Damping bound on the number of wavelengths in magnonic logic

1. Statement

A circularly precessing spin wave has the undamped dispersion ω = ω₀ + Dk₀², with gap ω₀ ≥ 0 and stiffness D > 0. It is driven at a real angular frequency ω > ω₀ in a film with Gilbert damping α > 0. Its amplitude falls along the path as exp(−x/L) and its phase advances as kx. L is the amplitude decay length and λ = 2π/k is the wavelength; the wavenumber k of the damped wave tends to k₀ as α → 0. The number of wavelengths in one amplitude decay length is

N = L/λ = Dk²/(παω). (1)

Let s = 1 − ω₀/ω = Dk₀²/ω, so that 0 < s ≤ 1. Then

N = [s + √(s² + α²)]/(2πα) ≤ N_max = [1 + √(1 + α²)]/(2πα). (2)

To leading order in small damping, α ≪ s, this becomes

N ≈ s/(πα) ≤ 1/(πα). (3)

The power carried by the wave falls as exp(−x/L_P), where the power decay length is

L_P = L/2. (4)

Taking L_P for L halves both N and its bound. Section 3 makes this mistake, Sections 4 and 5 expose it, and Section 6 proves (1) to (4).

2. Premises and conventions

The film is a homogeneous continuum with its normal along z. Its magnetization is M_s m, where m is a unit vector that depends on x and t and is uniform across the thickness and the width. The energy density is

A(∂ₓm)² − K m_z² − M_s B m_z.

Here A is the exchange stiffness, B is the applied field along z, and K is the net perpendicular anisotropy. The magnetostatic energy is taken as local and is included in K. The motion obeys the Landau–Lifshitz–Gilbert equation with a constant α and a gyromagnetic ratio γ > 0:

∂ₜm = −γ m × B_eff + α m × ∂ₜm,

B_eff = 2(A/M_s) ∂ₓ²m + [B + 2(K/M_s)m_z] e_z.

The deviation from m = e_z is small, and terms of first order in m_x and m_y are kept. With B₀ = B + 2(K/M_s), ω₀ = γB₀ and D = 2γA/M_s, the transverse components obey

∂ₜm_x = −(ω₀ − D∂ₓ²)m_y − α ∂ₜm_y,

∂ₜm_y = (ω₀ − D∂ₓ²)m_x + α ∂ₜm_x.

The complex amplitude u = m_x − i m_y joins these into one equation:

i(1 + iα) ∂ₜu = ω₀u − D ∂ₓ²u. (5)

A source at x = 0 drives the half-line x > 0, and the solution is required to stay bounded at large x. For u = u₀ exp[i(qx − ωt)] the transverse magnetization at each point runs round a circle of radius |u|, and (5) requires

Dq² = ω − ω₀ + iαω. (6)

At α = 0 this is the dispersion of Section 1, with q = k₀.

To second order in u, the energy density above the uniform state is

w = C(D|∂ₓu|² + ω₀|u|²), with C = M_s/(2γ).

The premise ω₀ ≥ 0 makes w nonnegative. Multiply (5) by 2C ∂ₜu*, where the star denotes the complex conjugate, and take the real part. This gives the energy balance

∂ₜw + ∂ₓJ = −p, (7)

J = −2CD Re(∂ₜu* ∂ₓu), p = 2Cα|∂ₜu|².

J is the energy flux, that is, the power per unit cross-section, and p is the power dissipated per unit volume.

3. A wrong attempt

The following attempt is wrong, and so is its result (W4). It seeks the decay length from the energy balance, working to first order in α.

First, evaluate w, J and p with the undamped wave, for which q = k₀. Then w = Cω|u|², J = 2CDωk₀|u|² and p = 2Cαω²|u|². In terms of the group velocity v = 2Dk₀,

J = vw, p = 2αωw. (W1)

Second, in the steady state ∂ₜw = 0, so (7) gives dJ/dx = −(2αω/v)J. Its solution is

J(x) = J(0) exp(−x/ℓ), ℓ = v/(2αω) = Dk₀/(αω). (W2)

Third, take ℓ as the decay length of the wave and write

u = u₀ exp(−x/ℓ) exp[i(k₀x − ωt)]. (W3, wrong)

Fourth, divide ℓ by the wavelength 2π/k₀ and use s ≤ 1:

N_W = Dk₀²/(2παω) = s/(2πα) ≤ 1/(2πα). (W4, wrong)

4. The symptom

The proposed wave fails the equation of motion at the order to which it was constructed. The wave (W3) has the complex wavenumber q_W = k₀ + i/ℓ, for which

Dq_W² = Dk₀² − D/ℓ² + 2iDk₀/ℓ = ω − ω₀ − α²ω/s + 2iαω.

Subtracting the right side of (6) leaves

Dq_W² − (ω − ω₀ + iαω) = iαω − α²ω/s. (8)

The real remainder is of second order in α, which a first-order calculation permits. The imaginary remainder is of first order and is as large as the whole damping term of (6). To first order, (W3) is therefore the wave of a film with damping 2α.

The attempt also contradicts itself. Inserting (W3) into the definition of the flux gives

J = 2CDωk₀|u₀|² exp(−2x/ℓ),

whereas (W2) says that J falls as exp(−x/ℓ). For this wave −dJ/dx = (2/ℓ)J = 4Cαω²|u|² = 2p. The flux loses energy twice as fast as the damping absorbs it, in violation of (7).

5. The faulty line

The fault is in (W3). Lines (W1) and (W2) hold to leading order in α, but the length ℓ that they yield belongs to the flux, which is quadratic in u. Line (W3) assigns this length to u itself, and (W4) inherits the mistake.

If |u| falls as exp(−x/L), then |u|² and J fall as exp(−2x/L). Comparison with (W2) gives 2/L = 1/ℓ, so the line should read

u = u₀ exp[−x/(2ℓ)] exp[i(k₀x − ωt)].

With 1/(2ℓ) in place of 1/ℓ, the imaginary part of Dq² is αω, as (6) demands. The amplitude decay length is L = 2ℓ = v/(αω) to leading order. Equivalently, the energy of a travelling wave decays at the rate 2αω and its amplitude at the rate αω.

6. The mended derivation

Equation (6) can be solved without an expansion in α. Its right side has positive real and imaginary parts, so it has one root q = k + iκ with k > 0 and κ > 0. The other root, −q, gives a wave that grows with x and is excluded. The solution is

u = u₀ exp(−κx) exp[i(kx − ωt)],

and the amplitude decay length is L = 1/κ. The real and imaginary parts of (6) are

D(k² − κ²) = sω, 2Dkκ = αω. (9)

The second of these gives L = 2Dk/(αω). Division by λ = 2π/k gives N = Dk²/(παω), which proves (1).

For this solution the flux is J = 2CDωk|u|², proportional to exp(−2κx). Hence L_P = 1/(2κ) = L/2, which proves (4). The energy balance now closes, since by (9)

−dJ/dx = 2κJ = 2Cω(2Dkκ)|u|² = 2Cαω²|u|² = p.

To eliminate k, take the modulus of (6):

D(k² + κ²) = ω√(s² + α²).

Adding the first equation of (9) gives

Dk² = ω[s + √(s² + α²)]/2. (10)

Insertion into (1) gives the expression for N in (2), from which D has dropped out. This expression increases with s, and ω₀ ≥ 0 implies s ≤ 1. Its largest value is therefore N_max, which completes the proof of (2). The bound is attained for ω₀ = 0 and is approached as ω/ω₀ → ∞ in a film with a gap. At fixed α, ω₀ and ω, a larger stiffness lengthens L and λ in the same proportion and adds no wavelengths.

For the small-damping form, write

N = [s/(πα)] · [1 + √(1 + α²/s²)]/2.

Since 1 < √(1 + y) < 1 + y/2 for y > 0,

s/(πα) < N < [s/(πα)] · [1 + α²/(4s²)]. (11)

This proves (3) and bounds its relative error by α²/(4s²). At s = 1 it shows that N_max exceeds 1/(πα) by less than α/(4π). By (2), the inequality N ≤ 1/(πα) is equivalent to √(s² + α²) ≤ 2 − s. Squaring shows that it holds without approximation whenever ω₀/ω ≥ α²/4.

7. Size of the error

Dividing (2) by (W4) gives

N/N_W = 1 + √(1 + α²/s²). (12)

The ratio exceeds 2, and it tends to that value as α/s → 0, so weaker damping does not remove the error. The supposed bound 1/(2πα) is no bound at all: for ω ≥ 2ω₀ one has s ≥ 1/2, hence s + √(s² + α²) > 1 and N > 1/(2πα).

A perpendicular Co/Ni film is represented here by a model film with the given damping α = 0.02. Four further parameters are assumed: γ/(2π) = 28 GHz/T, M_s = 6.0 × 10⁵ A/m, A = 1.0 × 10⁻¹¹ J/m and B₀ = 0.25 T. The numbers that follow are the model's. Its gap is ω₀/(2π) = 7 GHz and its stiffness is D = 5.86 × 10⁻⁶ m²/s.

The bounds depend on α alone. The small-damping bound is 1/(πα) = 15.915, and the full bound is N_max = 15.917. The wrong attempt gives 7.958.

At a drive frequency f = ω/(2π) = 28 GHz, above the gap, s = 0.750. Equation (10) gives λ = 41.9 nm. The amplitude decay length is L = 500 nm and the power decay length is L_P = 250 nm. The attempt takes ℓ = 250 nm as the amplitude decay length. It finds N_W = 5.97 instead of N = 11.94, a result too low by 50.0 %.

The table compares the two results at four drive frequencies.

f (GHz) | s | N | N_W (wrong) | N/N_W
8 | 0.125 | 2.00 | 0.99 | 2.0127
12 | 0.417 | 6.64 | 3.32 | 2.0012
28 | 0.750 | 11.94 | 5.97 | 2.0004
70 | 0.900 | 14.33 | 7.16 | 2.0002

In the last two rows N exceeds the supposed bound 1/(2πα). In all four it lies below 1/(πα).

How do the two results approach their bounds as the drive frequency rises above the gap? The figure shows N and N_W against f for the model film, with α = 0.02 and ω₀/(2π) = 7 GHz held fixed. N crosses the supposed bound 1/(2πα) already near ω = 2ω₀, at about 14 GHz, and levels off toward N_max = 15.9, while N_W stays below half of N and tends to 7.96.

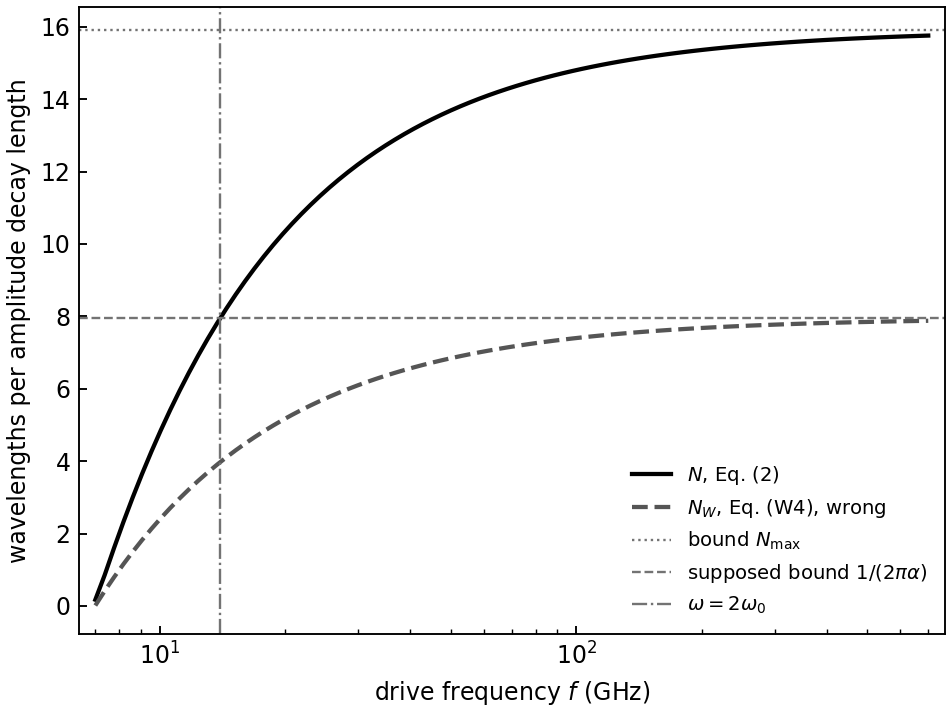

Because the decay length stands in an exponent, the relative error in the predicted signal grows with distance. After n wavelengths the amplitude ratio is exp(−n/N) and the power ratio is exp(−2n/N). For n = 10 at 28 GHz these are 0.433 and 0.187. Over the same distance the attempt predicts an amplitude ratio of 0.187, which is the true power ratio to leading order. Over one wavelength the power falls by the factor exp(−2/N), a loss of 0.728 dB. The attempt gives 1.46 dB.

The error carries over to the layout of a majority gate. Let three sources on one line launch waves of equal amplitude toward a detector, with phase 0 or π as the logic value. The waves add linearly and are not scattered by the sources. Two of the sources are taken to lie at the same distance from the detector, a whole number n of wavelengths farther than the third. When the two distant inputs agree with each other and oppose the near one, the sum is proportional to 2 exp(−n/N) − 1. It has the sign of the majority if

n < N ln 2. (13)

At 28 GHz, N ln 2 = 8.28, so the largest admissible n is 8. The attempt gives N_W ln 2 = 4.14 and would stop at n = 4, rejecting layouts that work in the model. By (2) and (13), no drive frequency above the gap allows this gate an n greater than 11 at α = 0.02.